# Transit time and delay error of a segmented Mach-Zehnder modulator from its response

Dear colleague,

Two times set the frequency response of your segmented modulator: the time the light spends in one segment, and the time by which the drive misses the light from one segment to the next. I shall extract both from the magnitude of the response, carry the reading errors through to them, and convert them into bandwidths.

## The model and the readings

I treat your thin-film lithium niobate modulator, of length $L$ = 10 mm in $N$ = 20 segments, as a model with four premises.

1. The segments are equal and adjoin without gaps, each of length $\ell=L/N$ = 0.50 mm. Light crosses one in the time $\tau=n_g\ell/c$, where $c$ is the vacuum speed of light and the group index $n_g$ is the same in both arms and for all modulation sidebands.
2. Each segment is lumped: at any instant its voltage is uniform along it. All segments receive the same amplitude, and the refractive index follows the voltage linearly and without delay.
3. The drive reaches each segment later than the preceding one by $\tau_d+u$, where $\tau_d$ is built in and $u$ is a trim that you set. The delay error per step is $d=\delta+u$, with $\delta=\tau_d-\tau$. Positive $d$ means that the drive falls behind the light.
4. The interferometer is biased at quadrature, so its output power is proportional to $1+\sin\varphi$, where $\varphi$ is the phase difference caused by the drive. I work to first order in $\varphi$, so the modulated photocurrent is proportional to $\varphi$.

Let $H(f)$ be the complex amplitude of $\varphi$ per volt on the segments at the modulation frequency $f$, divided by its value for $f\to0$. A reading is the electrical loss in decibels, with the responses of driver and detector divided out:

$$y=-20\log_{10}|H|=-K\ln|H|,\qquad K=\frac{20}{\ln 10}.$$

The nine readings below are made for this exercise and rounded to a hundredth of a decibel. The trim takes the values $0$ and $\pm u_0$, with $u_0$ = 0.3 ps.

| $f$ (GHz) | $y$ at $u=-u_0$ (dB) | $y$ at $u=0$ (dB) | $y$ at $u=+u_0$ (dB) |
|---|---|---|---|
| 20 | 0.67 | 0.15 | 0.11 |
| 40 | 2.70 | 0.72 | 0.39 |
| 60 | 6.68 | 1.57 | 0.95 |

I assume that their errors are independent, with zero mean and a standard deviation $\sigma$ = 0.03 dB that includes the rounding. The unknowns are $\tau$ and $\delta$. No measured property of lithium niobate enters, so what I infer belongs to this model and these readings.

## The response

Number the segments $k=0,\dots,N-1$ and write the voltage on segment $k$ at time $t$ as the real part of $V_0\exp\{2\pi i f[t-k(\tau_d+u)]\}$. Light that enters the modulator at $t_0$ is inside segment $k$ at the times $t=t_0+k\tau+t'$, with $0\le t'\le\tau$. It meets there the voltage $V_0\exp[2\pi i f(t_0+t'-kd)]$. The phase $\varphi$ is proportional to the time integral of this voltage over the whole passage, and the dependences on $t'$ and $k$ separate:

$$H=\frac1\tau\int_0^\tau e^{2\pi i f t'}\,\mathrm dt'\;\cdot\;\frac1N\sum_{k=0}^{N-1}e^{-2\pi i f k d}.$$

The integral and the geometric sum give

$$H=e^{i\pi f[\tau-(N-1)d]}\;\frac{\sin\pi f\tau}{\pi f\tau}\;\frac{\sin N\pi f d}{N\sin\pi f d}.\tag{1}$$

The first ratio describes the averaging of the voltage during one transit, the second the dephasing between segments. Each is, apart from a phase, an average of unit phasors, so neither exceeds 1 in magnitude.

Put $x=\pi f\tau$ and $z=\pi f d$. In the main lobes, $0<x<\pi$ and $|z|<\pi/N$, both ratios are positive and the losses add:

$$y=K\,[g(x)+G(z)],\qquad g(x)=-\ln\frac{\sin x}{x},\qquad G(z)=-\ln\frac{\sin Nz}{N\sin z}.\tag{2}$$

## Why the untrimmed sweep is not enough

The function $G$ is even, so a sweep at $u=0$ cannot give the sign of $\delta$. Moreover $g(x)=x^2/6+O(x^4)$ and $G(z)=g(Nz)-g(z)$, whence

$$y=\frac{K\pi^2f^2}{6}\left[\tau^2+(N^2-1)\,d^2\right]+O(f^4).\tag{3}$$

To this order a sweep at fixed trim measures a single combination of the two unknowns.

The higher orders do not separate them in your middle column either. Set $\delta=0$ in (2) and adjust $\tau$ to the untrimmed reading at 60 GHz. This gives 5.42 ps and predicts 0.17 dB and 0.68 dB at the two lower frequencies, each within $2\sigma$ of your reading. The outer columns reject this solution: with $\delta=0$ they would be equal, whereas at 60 GHz they differ by 5.73 dB. I therefore invert a trimmed pair.

## The inversion

Take the two readings $y_\pm$ at $u=\pm u_0$ and $f$ = 60 GHz, and keep the other seven as a test. The magnitude of (1) is periodic in $d$ with period $1/f$, so I need one more premise: $|\delta\pm u_0|\le 1/(2f)$ = 8.33 ps, that is, $|z|\le\pi/2$.

**The readings lie in the main lobes.** For $\pi/N\le|z|\le\pi/2$ the second ratio in (1) is at most $1/[N\sin(\pi/N)]$ in magnitude. For $x\ge\pi$ the first is at most $1/\pi$, which is smaller still. Outside either main lobe the loss is thus at least $K\ln[N\sin(\pi/N)]$ = 9.91 dB. Both readings are below this bound, so (2) applies.

**The difference gives the delay error.** With $z_\pm=\pi f(\delta\pm u_0)$, the transit term cancels:

$$y_+-y_-=K\,[G(z_+)-G(z_-)].\tag{4}$$

The derivatives of $G$ are

$$G'(z)=\cot z-N\cot Nz,\qquad G''(z)=\frac{N^2}{\sin^2Nz}-\frac1{\sin^2z}.$$

Since $|\sin Nz|<N|\sin z|$ for $0<|z|<\pi/N$, and $G''(0)=(N^2-1)/3$, the second derivative is positive throughout the lobe. Hence $G'(z_+)>G'(z_-)$, and the right side of (4) increases strictly with $\delta$. It runs from $-\infty$, where $z_-$ reaches $-\pi/N$, to $+\infty$, where $z_+$ reaches $\pi/N$, and it vanishes at $\delta=0$. Equation (4) therefore has one root, whose sign is that of $y_+-y_-$. Solving it numerically, I find $\delta$ = -0.2002 ps. Your untrimmed drive runs ahead of the light.

**The remainder gives the transit time.** With $\delta$ known,

$$K\,g(\pi f\tau)=y_+-K\,G(z_+),\tag{5}$$

and the right side is 0.745 dB. On $0<x<\pi$ the derivative $g'(x)=1/x-\cot x$ is positive, because $\sin x-x\cos x$ starts at zero and has the positive derivative $x\sin x$. So $g$ rises from zero to infinity, and (5) also has one root. It is $\tau$ = 3.77 ps.

**The other readings test the result.** With these two values, (2) predicts the following losses. The residuals, reading minus prediction, are in parentheses.

| $f$ (GHz) | $u=-u_0$ (dB) | $u=0$ (dB) | $u=+u_0$ (dB) |
|---|---|---|---|
| 20 | 0.660 (0.010) | 0.173 (-0.023) | 0.104 (0.006) |
| 40 | 2.744 (-0.044) | 0.697 (0.023) | 0.419 (-0.029) |
| 60 | used above | 1.584 (-0.014) | used above |

Each residual has a variance of at least $\sigma^2$, since the error of the reading and that of the prediction are independent. The largest residual in magnitude is 0.044 dB, below $2\sigma$, so the seven readings are consistent with the inferred pair.

The plot below shows your nine readings and the loss (2) against the trim $u$ at 20, 40 and 60 GHz, with $\tau$ and $\delta$ held at their inferred values. Each curve is symmetric about its minimum at $u=-\delta$ = 0.200 ps, where the dephasing vanishes and only the transit loss $K\,g(\pi f\tau)$ remains, 0.745 dB at 60 GHz. The position of the minimum thus gives the delay error, and its height gives the transit time.

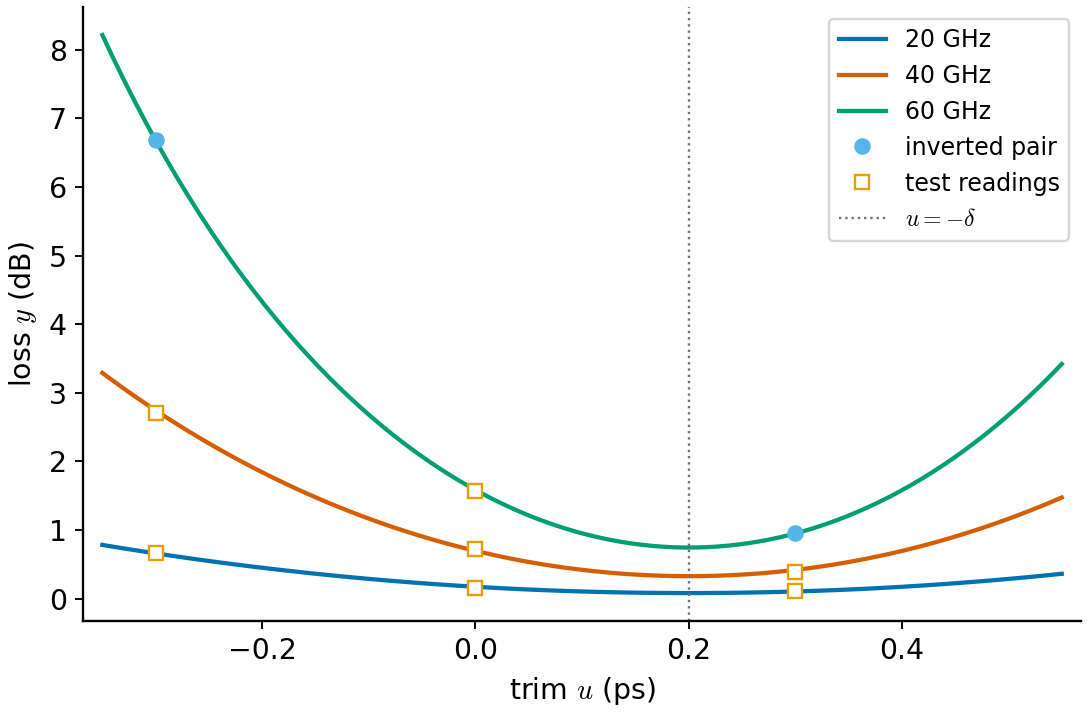

## How the errors carry through

I work to first order in the errors. Changes $\Delta y_\pm$ in the readings and changes in the inferred parameters are related by

$$\Delta y_\pm=a\,\Delta\tau+s_\pm\,\Delta\delta,\qquad a=K\pi f\,g'(x),\qquad s_\pm=K\pi f\,G'(z_\pm).$$

At the solution, $a$ = 0.402 dB/ps, $s_+$ = 4.13 dB/ps and $s_-$ = −28.0 dB/ps. We have shown that $a>0$ and $s_+>s_-$, so the two equations can be solved:

$$\Delta\delta=\frac{\Delta y_+-\Delta y_-}{s_+-s_-},\qquad \Delta\tau=\frac{s_+\Delta y_--s_-\Delta y_+}{a\,(s_+-s_-)}.\tag{6}$$

**Random errors.** Square and multiply the expressions (6), then average with $\langle\Delta y_\pm^2\rangle=\sigma^2$ and $\langle\Delta y_+\Delta y_-\rangle=0$. The standard deviations and the correlation coefficient are

$$\sigma_\delta=\frac{\sqrt2\,\sigma}{s_+-s_-},\qquad \sigma_\tau=\frac{\sigma\sqrt{s_+^2+s_-^2}}{a\,(s_+-s_-)},\qquad \rho=-\frac{s_++s_-}{\sqrt{2\,(s_+^2+s_-^2)}}.\tag{7}$$

The group index $n_g=c\tau/\ell$ has the same relative error as $\tau$, with $\ell$ taken as known.

| Parameter | Inferred value | Standard deviation |
|---|---|---|
| $\delta$ (ps) | -0.2002 | 0.0013 |
| $\tau$ (ps) | 3.77 | 0.07 |
| $n_g$ | 2.26 | 0.04 |

The correlation is $\rho$ = 0.60, and $\sigma_\tau$ is 50 times $\sigma_\delta$. Where the leading term of (3) describes the loss, all three slopes grow as $f^2$, so both standard deviations in (7) fall as $1/f^2$. For this reason I inverted the pair at the highest frequency.

**A common offset.** A wrong low-frequency reference, or a driver roll-off that has not been divided out and does not depend on the trim, adds the same amount $b$ to both readings. It cancels in (4) and leaves $\delta$ unchanged, while (6) gives $\Delta\tau=b/a$. An assumed offset $b$ = 0.1 dB raises the inferred $\tau$ by 0.25 ps, which exceeds $\sigma_\tau$.

**A wrong trim scale.** If the true trims are $\pm u_0(1+\varepsilon)$ while I invert with $\pm u_0$, the readings change by $\Delta y_\pm=\pm s_\pm u_0\varepsilon$. Equation (6) then gives

$$\Delta\delta=\frac{s_++s_-}{s_+-s_-}\,u_0\varepsilon,\qquad \Delta\tau=-\frac{2s_+s_-}{a\,(s_+-s_-)}\,u_0\varepsilon.$$

An assumed scale error $\varepsilon$ = 1 % shifts the inferred $\delta$ by −0.0022 ps and the inferred $\tau$ by 0.054 ps. Neither this error nor the offset is reduced by averaging repeated readings, because each is the same in every repetition.

## The bandwidths

I define the bandwidth as the lowest frequency at which $|H|^2=1/2$, the electrical half-power point. For bandwidths above 60 GHz I take the four premises to hold up to that frequency. The uncertainties in this section are the random ones from (7).

**With the delays matched.** Set the trim to $u=-\delta$ = 0.200 ps. Then $d=0$, the second ratio in (1) equals 1, and the half-power condition is $\sin x_b/x_b=1/\sqrt2$, with the root $x_b$ = 1.392. The walk-off bandwidth is

$$f_b=\frac{x_b}{\pi\tau},\tag{8}$$

or 0.443$/\tau$. Its relative error equals that of $\tau$, so $f_b$ = 117 ± 2 GHz.

**With one lumped electrode.** Driving all segments at the same instant makes them one lumped electrode of length $L$. In that case $d=-\tau$, and the two ratios in (1) combine into $\sin(N\pi f\tau)/(N\pi f\tau)$. The bandwidth is $x_b/(\pi N\tau)$ = 5.9 ± 0.1 GHz. Matched segments thus give $N$ times the bandwidth of one lumped electrode of the same total length.

**Without trim.** At $u=0$ the condition $g(x)+G(z)=\tfrac12\ln2$ fixes the bandwidth $f_u$. The loss depends on the products $f\tau$ and $f\delta$, so $f\,\partial y/\partial f=a_u\tau+s_u\delta$, where $a_u$ and $s_u$ are the slopes defined above, evaluated at $f_u$ and $u=0$. Holding $y$ fixed gives

$$\frac{\Delta f_u}{f_u}=-\frac{a_u\Delta\tau+s_u\Delta\delta}{a_u\tau+s_u\delta},\qquad \frac{\sigma_{f_u}}{f_u}=\frac{\sqrt{a_u^2\sigma_\tau^2+2\rho\,a_us_u\sigma_\tau\sigma_\delta+s_u^2\sigma_\delta^2}}{a_u\tau+s_u\delta}.$$

The result is $f_u$ = 82.0 ± 0.5 GHz. Matching the delays raises the bandwidth by a factor of 1.43.

**How closely you must set the trim.** A small remaining error $d$ adds $G\simeq(N^2-1)\,x_b^2d^2/(6\tau^2)$ at $f_b$. To stay at half power, $g$ must drop by the same amount. Its change is $x_b\,g'(x_b)\,\Delta f_b/f_b$, so to second order in $d$

$$\frac{\Delta f_b}{f_b}=-\frac{(N^2-1)\,x_b^2}{6\,(1-x_b\cot x_b)}\left(\frac d\tau\right)^2.\tag{9}$$

The coefficient of $(d/\tau)^2$ has the magnitude 172. To lose no more than 1 % of the bandwidth according to (9), keep $|d|$ below 0.029 ps. The standard deviation $\sigma_\delta$ is less than a tenth of this tolerance, and a common offset does not move $\delta$. You can therefore set the trim from the difference of the two readings before you have calibrated the driver roll-off. To quote $n_g$ or $f_b$ from them with a bias below the random error, you must also bring the common offset below $a\sigma_\tau$ = 0.026 dB.